## Appendix: Ignition and extinction in microwave heating

A body at uniform absolute temperature $T$ stands in a microwave field and faces walls at $T_w$. Six problems lead from the absorbed power to the two temperatures at which its steady state is lost. These premises hold throughout:

- The body stays solid, and its heat capacity $C_h$ is positive.
- The field inside it is uniform, with peak amplitude $F$. Unless stated otherwise, $F$ does not depend on $T$.
- Heat leaves by radiation alone. The body is convex and grey with constant emissivity $\epsilon$ and area $S$, and black walls enclose it.

Boltzmann's constant is $k$, and the Stefan–Boltzmann constant is $\sigma_{SB}$.

### Problem 1. The absorbed power

An intrinsic, nondegenerate semiconductor of volume $V$ and gap $E_g$ absorbs by ohmic conduction, with the conductivity $\sigma$ equal to its static value. Find the activation energy $E$ of the absorbed power. Take $E_g$ and the product of the summed mobilities and $\sqrt{N_cN_v}$ as independent of $T$, where $N_c$ and $N_v$ are the effective densities of states.

**Solution.** The law of mass action is $np=N_cN_v\,e^{-E_g/kT}$. Intrinsic material has $n=p$, so

$$n=\sqrt{N_cN_v}\;e^{-E_g/2kT},\qquad \sigma=\sigma_0\,e^{-E_g/2kT},$$

with constant $\sigma_0$. The time average of the squared cosine is $1/2$, which gives

$$P=\tfrac12\sigma F^2V=A\,e^{-E/kT},\qquad A=\tfrac12\sigma_0F^2V,\qquad E=\tfrac12E_g .$$

The amplitude $A$ is proportional to $F^2$.

### Problem 2. The heating curve

Write the steady states as a curve that gives the required field as a function of temperature.

**Solution.** The radiation loss is $B(T^4-T_w^4)$ with $B=\epsilon\sigma_{SB}S$. The heat balance reads

$$C_h\frac{dT}{dt}=A\,e^{-E/kT}-B\,(T^4-T_w^4).$$

Define

$$x=\frac{T}{T_w},\qquad \eta=\frac{E}{kT_w},\qquad a=\frac{A}{BT_w^4}.$$

Setting $dT/dt=0$ gives

$$a=\Lambda(x)=(x^4-1)\,e^{\eta/x},\qquad x>1 .$$

Since $a\propto F^2$, this is the heating curve. It starts at $\Lambda=0$ for $x=1$ and grows without bound as $x\to\infty$.

### Problem 3. The folds

A fold is a point where $\Lambda$ has a local extremum. Find the fold condition and the range of $\eta$ in which there are two folds.

**Solution.** The logarithmic derivative is

$$x\,\frac{d\ln\Lambda}{dx}=\frac{4x^4}{x^4-1}-\frac{\eta}{x}=\frac{q(x)-\eta}{x},\qquad q(x)=\frac{4x^5}{x^4-1}.$$

It vanishes where $q(x)=\eta$. In the original variables,

$$\boxed{\;\frac{E}{kT}=\frac{4T^4}{T^4-T_w^4}\;}$$

To count the roots, differentiate $q$:

$$q'(x)=\frac{4x^4(x^4-5)}{(x^4-1)^2}.$$

Thus $q$ falls from infinity to its minimum at $x=5^{1/4}$ and then rises to infinity. The minimum value is $5^{5/4}$, or 7.48. Two folds exist if and only if

$$\frac{E}{kT_w}>5^{5/4}.$$

Call the roots $x_i<5^{1/4}<x_e$. The sign of $q-\eta$ is positive below $x_i$, negative between the roots and positive above $x_e$. Hence $\Lambda$ rises to a maximum at $x_i$, falls to a minimum at $x_e$, and rises again.

### Problem 4. Stability and the two jumps

Decide which steady states are stable at fixed field, and identify the ignition and extinction temperatures.

**Solution.** Let $\delta$ be a small deviation from a steady state at which the absorbed power is $P$. Linearising the heat balance and using $P=B(T^4-T_w^4)$ gives

$$\frac{d\delta}{dt}=\frac{P}{C_hT}\,s(T)\,\delta,\qquad s(T)=\frac{E}{kT}-\frac{4T^4}{T^4-T_w^4}=-x\,\frac{d\ln\Lambda}{dx}.$$

A deviation decays where $\Lambda$ rises and grows where $\Lambda$ falls. The cold branch $1<x<x_i$ and the hot branch $x>x_e$ are therefore stable, and the branch between the folds is unstable.

Raise the field slowly from zero. The body follows the cold branch up to $T_i=x_iT_w$. Once $a$ exceeds $\Lambda(x_i)$, the one remaining steady state lies on the hot branch, and the temperature runs up towards it. So $T_i$ is the ignition temperature.

Now lower the field slowly from the hot branch. The body follows that branch down to $T_e=x_eT_w$. Once $a$ drops below $\Lambda(x_e)$, the one remaining steady state is cold. So $T_e$ is the extinction temperature.

For $\Lambda(x_e)<a<\Lambda(x_i)$ both stable states exist, and the history selects between them. Because $a\propto F^2$, the two threshold fields have the ratio

$$\frac{F_i}{F_e}=\sqrt{\frac{\Lambda(x_i)}{\Lambda(x_e)}}.$$

### Problem 5. Closed estimates for large $\eta$

Find approximate formulas for $T_i$ and $T_e$ when $E\gg kT_w$.

**Solution.** As $\eta\to\infty$, the lower root tends to 1. Put $x_i=1+d$ and expand the fold condition for small $d$:

$$\eta=q(1+d)=\frac1d+\frac72+O(d).$$

Solving for $d$ gives

$$T_i\approx T_w\left(1+\frac{1}{\eta-7/2}\right).$$

The leading rise above the walls is $T_w/\eta=kT_w^2/E$.

The upper root tends to infinity. The fold condition can be written $x_e=(\eta/4)(1-x_e^{-4})$. Inserting the leading value $\eta/4$ on the right gives

$$T_e\approx\frac{E}{4k}\left[1-\left(\frac{4kT_w}{E}\right)^4\right].$$

To leading order, the walls set the ignition temperature and the activation energy sets the extinction temperature.

### Problem 6. Intrinsic silicon

The gap of silicon at 300 K is 1.12 eV (compiled value, Wing 2021), and the walls are at 300 K. Keep this gap at all temperatures, together with the other premises above.

(a) Find the ignition and extinction temperatures and the ratio of the threshold fields.

(b) Find the temperature to which the body falls after extinction.

(c) An anneal is to be held at 1300 K. Decide whether a fixed field can hold it, and find a field control that does.

**Solution.** (a) Problem 1 gives $E=E_g/2$, which is 0.56 eV, so $\eta$ is 21.66. This exceeds $5^{5/4}$, and two folds exist. Solving $\eta(x^4-1)=4x^5$ on either side of $x=5^{1/4}$ gives:

| Fold | $T/T_w$ | $T$ (K) | Estimate of Problem 5 (K) | $\Lambda$ |
|---|---|---|---|---|
| Ignition | 1.056 | 316.7 | 316.5 | 1.97 × 10⁸ |
| Extinction | 5.409 | 1623 | 1623 | 4.69 × 10⁴ |

The ratio $F_i/F_e$ is 64.9. Ignition occurs 16.7 K above the wall temperature.

(b) Just below the extinction field, the remaining steady state is the cold root of $\Lambda(x)=\Lambda(x_e)$. It lies 0.00138 K above the wall temperature.

(c) The hold temperature $T_h$ lies between $T_i$ and $T_e$, on the unstable branch. There $s(T_h)$ is 0.987, which is positive, so a fixed field cannot hold the anneal. A small deviation grows by a factor $e$ in the time $C_hT_h/(P\,s)$.

The field that balances the loss at $T_h$ is 0.0163 times the ignition field. If the field stays at or above the ignition value after ignition, the temperature passes $T_h$ without meeting a steady state. The field must therefore be reduced during the rise.

Compared with the two threshold fields, the field that balances the loss reaches $F_i$ only 16.7 K above the walls and falls to $F_e$ at 1323 K above them. It is plotted in units of $F_i$ against $T-T_w$, with $E$ fixed at 0.56 eV and the walls at 300 K. The hold temperature lies on the falling part, and the line at $F_e$ also meets the cold branch, where the body settles after extinction.

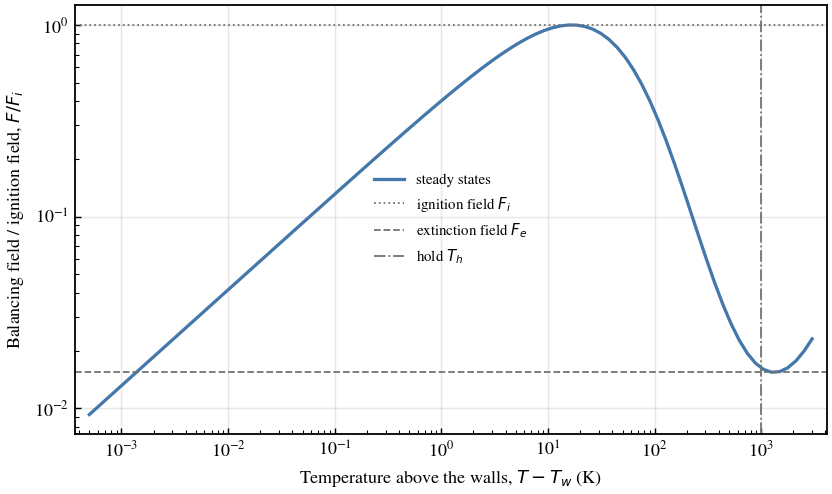

Let a controller then set the field from the measured temperature, without delay, as

$$F=F_h\left(\frac{T}{T_h}\right)^{-g/2},$$

where $F_h$ is the balancing field. The absorbed power gains the factor $(T/T_h)^{-g}$, and the linearised balance at $T_h$ becomes

$$\frac{d\delta}{dt}=\frac{P}{C_hT_h}\,\bigl[s(T_h)-g\bigr]\,\delta .$$

The hold is stable for $g>s(T_h)$, that is, for $g$ above 0.987. With this control, silicon under the stated premises can be annealed at a temperature that no fixed field sustains.